\section*{Uniform composition and the transference number in 21 mol/kg aqueous LiTFSI}

\subsection*{The question}

A transference number states which share of the current an ion carries, with its velocity counted from a chosen reference. Changing the reference changes the number. The conversion between references needs neutrality and some algebra; reading a measured share of current as a transference number needs a further assumption, that the composition is uniform. This tutorial locates that assumption, derives the term that appears without it, and evaluates the term for a model of a solution with 21 mol of LiTFSI per kg of water.

\subsection*{Conventions}

The solution has three components: lithium (index $+$, charge number $+1$), TFSI (index $-$, charge number $-1$) and water (index $0$). Each component velocity $v_k$ is the flux density of that component divided by its total concentration, whether its ions are paired or free. All transport is along $x$, and temperature and pressure are uniform. The solution is locally neutral, so both ions have the concentration $c$, and the current density is
\begin{equation}
i = F c\,(v_+ - v_-), \qquad i>0 .
\end{equation}
A reference velocity is a weighted mean of the component velocities,
\begin{equation}
v_{\rm ref} = a_+v_+ + a_-v_- + a_0v_0, \qquad a_++a_-+a_0=1 .
\end{equation}
The current share of lithium in this frame is defined as
\begin{equation}
r_+^{\rm ref} = \frac{F c\,(v_+-v_{\rm ref})}{i} .
\end{equation}
The transference number $t_+^{\rm ref}$ is the value of $r_+^{\rm ref}$ at uniform composition. The two symbols are kept apart because their difference is the subject here. A superscript $0$ marks the frame of the water, $v_{\rm ref}=v_0$.

\subsection*{Step 1: the change of frame}

Since the weights add up to one,
\begin{equation}
v_+-v_{\rm ref} = a_-(v_+-v_-) + a_0(v_+-v_0) .
\end{equation}
Multiplication by $Fc/i$ turns the first bracket into 1, by the expression for the current, and the second into $r_+^0$:
\begin{equation}
r_+^{\rm ref} = a_- + a_0\, r_+^0 .
\end{equation}
Nothing was said about gradients, so this relation between current shares holds with or without them. At uniform composition each share is a transference number, and
\begin{equation}
t_+^{\rm ref} = a_- + a_0\, t_+^0 .
\end{equation}
For the barycentric frame, which moves with the centre of mass, the weights are the mass fractions $w_k$, and $t_+^{\rm m}=w_-+w_0t_+^0$.

The conductivity at uniform composition is $\kappa=i/E$, with $E$ the electric field in the laboratory. The current density contains a difference of two velocities and no $v_{\rm ref}$, so $\kappa$ is the same for every choice of weights.

\subsection*{Step 2: where uniform composition enters}

To see what a gradient does, take a linear friction model. The force on each ion component, per unit volume, balances its friction with the water and with the other ion:
\begin{equation}
-c\,\frac{d\tilde\mu_+}{dx} = K_{+0}(v_+-v_0) + K_{+-}(v_+-v_-),
\end{equation}
\begin{equation}
-c\,\frac{d\tilde\mu_-}{dx} = K_{-0}(v_--v_0) + K_{+-}(v_--v_+).
\end{equation}
Here $\tilde\mu_\pm$ are molar electrochemical potentials and the $K$ are friction coefficients. Adding the equations removes the friction between the ions. It also removes the electric potential, because the charges are opposite. With the chemical potential of the salt, $\mu_{\rm s}=\tilde\mu_++\tilde\mu_-$,
\begin{equation}
-c\,\frac{d\mu_{\rm s}}{dx} = K_{+0}(v_+-v_0)+K_{-0}(v_--v_0).
\end{equation}
The current fixes the second velocity, $v_--v_0=v_+-v_0-i/(Fc)$. Inserting this and solving for the lithium flux relative to water, $J_+=c(v_+-v_0)$, gives
\begin{equation}
J_+ = -\frac{c^2}{K_{+0}+K_{-0}}\,\frac{d\mu_{\rm s}}{dx} + \frac{K_{-0}}{K_{+0}+K_{-0}}\,\frac{i}{F} .
\end{equation}
This is the point where the assumption acts. At uniform composition the first term vanishes, and the factor in front of $i/F$ is the transference number $t_+^0$.

At fixed temperature and pressure $\mu_{\rm s}$ depends on the molality $m$ alone. Let $\rho_0$ be the mass of water per volume of solution, and define a diffusion coefficient $D$ by
\begin{equation}
\rho_0 D = \frac{c^2}{K_{+0}+K_{-0}}\,\frac{d\mu_{\rm s}}{dm} .
\end{equation}
The flux becomes
\begin{equation}
J_+ = -\rho_0 D\,\frac{dm}{dx} + t_+^0\,\frac{i}{F} .
\end{equation}

\subsection*{Step 3: the correction in any frame}

Multiply the flux by $F/i$ to obtain $r_+^0$, then insert the result in the frame relation of Step 1:
\begin{equation}
r_+^{\rm ref} = t_+^{\rm ref} + \delta^{\rm ref}, \qquad
\delta^{\rm ref} = -a_0\,\frac{F\rho_0 D}{i}\,\frac{dm}{dx} .
\end{equation}
The correction is linear in the gradient. The frame enters through the weight $a_0$ of the water. In a frame tied to the TFSI, $a_-=1$ and $a_0=0$, so the correction is zero; there $t_+=1$ as well, and the share carries no information about $t_+^0$.

The current stands in the denominator, which suggests that a larger current would suppress the correction. That conclusion requires a gradient independent of the current. When the current itself produces the gradient, the two must be calculated together.

\subsection*{Step 4: the gradient made by the current}

Consider a flat layer of solution of thickness $L$ between two model electrodes that exchange lithium and pass neither TFSI nor water. The composition is uniform until a constant current is switched on at time $\tau=0$. Current flows from the face at $x=0$ to the face at $x=L$.

At each face TFSI and water both move with the face. The TFSI flux relative to water, $J_-=c(v_--v_0)$, is therefore zero there. Inside the layer, $J_-=J_+-i/F$, or
\begin{equation}
J_- = -\rho_0 D\,\frac{\partial m}{\partial x} - (1-t_+^0)\,\frac{i}{F} .
\end{equation}

Now label each slice by the water it contains, using a coordinate $\xi$ that equals $x$ at the start. The molality counts TFSI per mass of water, so its balance in such a slice is
\begin{equation}
\rho_0\,\frac{\partial m}{\partial \tau} = -\frac{\partial J_-}{\partial \xi} .
\end{equation}
Here $\rho_0$ is the initial value. The change of $m$ is of first order in $i$. To that order $D$, $t_+^0$ and $\rho_0$ keep their initial values in the flux, and $x$ may be replaced by $\xi$. Differentiating the flux with respect to time and using the balance gives
\begin{equation}
\frac{\partial J_-}{\partial \tau} = D\,\frac{\partial^2 J_-}{\partial \xi^2} .
\end{equation}
Write $J_-=-(1-t_+^0)(i/F)\,s$. The function $s(\xi,\tau)$ obeys the same diffusion equation, starts at 1 inside the layer and is 0 at both faces. Comparison with the flux law gives
\begin{equation}
-\rho_0D\,\frac{\partial m}{\partial \xi} = (1-t_+^0)\,\frac{i}{F}\,(1-s),
\end{equation}
and the correction of Step 3 becomes
\begin{equation}
\delta^{\rm ref} = a_0\,(1-t_+^0)\,(1-s) .
\end{equation}
The current has cancelled. In the limit of small current the gradient becomes small, yet the correction keeps its value. The weights $a_k$ are those of the initial composition in this limit.

\subsection*{Step 5: the first correction at short times}

While diffusion has spread over distances small compared with $L$, each face acts as if the other were infinitely far away. The two disturbances add:
\begin{equation}
s = 1-\operatorname{erfc}\frac{\xi}{2\sqrt{D\tau}}-\operatorname{erfc}\frac{L-\xi}{2\sqrt{D\tau}} .
\end{equation}
This expression satisfies the diffusion equation and the initial condition. At the faces it misses the required zero by $\operatorname{erfc}[L/(2\sqrt{D\tau})]$, and by the maximum principle for the diffusion equation its error inside the layer is no larger.

Let a bar denote the average over $\xi$ from 0 to $L$. Each face contributes the integral
\begin{equation}
\int_0^\infty \operatorname{erfc}\frac{\xi}{2\sqrt{D\tau}}\,d\xi = 2\sqrt{\frac{D\tau}{\pi}} ,
\end{equation}
where the upper limit $L$ has been moved to infinity under the same short-time condition. Two faces together give the first correction to the layer average:
\begin{equation}
\bar\delta^{\,\rm ref} = a_0\,(1-t_+^0)\,\frac{4}{L}\sqrt{\frac{D\tau}{\pi}} .
\end{equation}
It is positive and grows with the square root of time.

For later times, separation of variables gives
\begin{equation}
\bar s = \frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\pi^2D\tau}{L^2}\right] .
\end{equation}
As $\tau\to\infty$, $\bar s\to0$ and the correction approaches $a_0(1-t_+^0)$. The lithium share in the water frame is then 1, whatever the value of $t_+^0$.

\subsection*{Step 6: numbers for the concentrated solution}

The component masses are 6.94 amu for lithium, 280.1 amu for TFSI and 18.015 amu for water. With molar masses $M_k$, the mass fractions follow from the molality:
\begin{equation}
w_0=\frac{1}{1+m(M_++M_-)}, \qquad w_-=\frac{mM_-}{1+m(M_++M_-)} .
\end{equation}
They are $w_0=$ 0.142 and $w_-=$ 0.837. A third frame moves with the mean velocity of all particles, each component being counted as separate particles. Its weights are the mole fractions
\begin{equation}
x_0=\frac{1}{1+2mM_0}, \qquad x_-=\frac{mM_0}{1+2mM_0} .
\end{equation}

The transport coefficients are those of a model solution: an assumed $t_+^0=$ 0.4 and an assumed $D=$ 0.0001 mm$^2$/s. The layer is 1 mm thick and the current has flowed for 100 s. The layer average of $1-s$ is then 0.226. The table compares the transference number with the layer average of the current share.

\begin{center}
\begin{tabular}{lcccc}
Frame & $a_0$ & $t_+^{\rm ref}$ & $\bar\delta^{\,\rm ref}$ & $\bar r_+^{\,\rm ref}$ \\
\hline
Water & 1 & 0.400 & 0.135 & 0.535 \\
Mean particle & 0.569 & 0.443 & 0.077 & 0.520 \\
Centre of mass & 0.142 & 0.894 & 0.019 & 0.913
\end{tabular}
\end{center}

The correction is smallest in the barycentric frame because water has a small share of the mass. This does not make that frame a better route to $t_+^0$. Suppose the barycentric share is taken for $t_+^{\rm m}$ and converted back:
\begin{equation}
\frac{\bar r_+^{\,\rm m}-w_-}{w_0} = t_+^0+\frac{\bar\delta^{\,\rm m}}{w_0} = t_+^0+\bar\delta^{\,0} .
\end{equation}
The division by $w_0$ restores the full error of the water frame, 0.135. The frame change redistributes the number and leaves the error in $t_+^0$ as it was.

The plot below shows the layer average $\bar r_+^{\,\rm ref}$ against time in the three frames, calculated with the series for $\bar s$ at a molality of 21 mol/kg, $t_+^0=$ 0.4, $D=$ 0.0001 mm$^2$/s and $L=$ 1 mm. The share in the water frame starts as the lowest of the three and ends as the highest, while the barycentric share changes least.

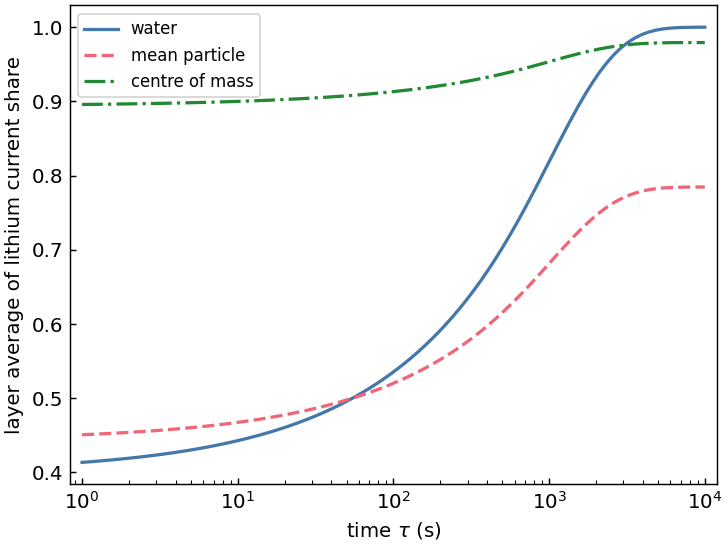

\subsection*{A small composition change can hide a large correction}

Integrating the gradient over the layer gives the molality difference between the faces:
\begin{equation}
\Delta m = m(0)-m(L) = \frac{(1-t_+^0)\,iL}{F\rho_0D}\,(1-\bar s) .
\end{equation}
Take a current density of 0.1 mA/cm$^2$ and an assumed solution density of 1.7 g/cm$^3$, so that $\rho_0$ is $w_0$ times this density. The difference is 0.0580 mol/kg, which is 0.276 percent of the initial molality. Over the same layer the lithium share in the water frame exceeds $t_+^0$ by 33.9 percent of its value.

Halving the current halves $\Delta m$ and leaves the correction unchanged. A nearly uniform molality is thus not a sufficient test of the assumption. The test is whether the diffusion flux is small compared with $i/F$.

\subsection*{Position and time as controls}

At short times the correction is concentrated near the electrodes. At the faces $s=0$, and the water-frame share of lithium is 1 from the start. At the midplane the short-time solution gives
\begin{equation}
1-s(L/2,\tau) = 2\operatorname{erfc}\frac{L}{4\sqrt{D\tau}} .
\end{equation}
In the example this is 0.361 percent of the layer average. The mismatch of the short-time solution at the faces is less than one millionth of this midplane value. A local velocity reading at the midplane is therefore closer to uniform conditions than a reading averaged over the layer.

For a layer average, time is the control. If the error in $t_+^0$ may reach $\varepsilon$, the first correction with $a_0=1$ limits the duration to
\begin{equation}
\tau_\varepsilon = \frac{\pi}{16D}\left(\frac{\varepsilon L}{1-t_+^0}\right)^2 .
\end{equation}
For $\varepsilon=$ 0.01 the limit is 0.545 s. If the same tolerance is set on $t_+^{\rm m}$ instead, the limit is longer by the factor $1/w_0^2$ and becomes 26.9 s. A tolerance must therefore name its frame. Doubling the thickness multiplies either time by four.

\subsection*{Worked check}

\textbf{Problem.} In the same model cell the current is left on until the composition is steady. Which barycentric current share does lithium reach, and what would be inferred for $t_+^0$ if uniform composition were assumed?

\textbf{Solution.} In the steady state $s=0$, so $r_+^0=1$. The frame relation gives
\begin{equation}
r_+^{\rm m}=w_-+w_0=1-w_+ ,
\end{equation}
which is 0.979. The model's transference number in this frame is 0.894. Converting the steady share back under the assumption of uniform composition returns 1 for $t_+^0$ instead of the assumed 0.4. The conversion between frames is correct in both directions; the error lies in giving the name of a transference number to a current share that contains diffusion.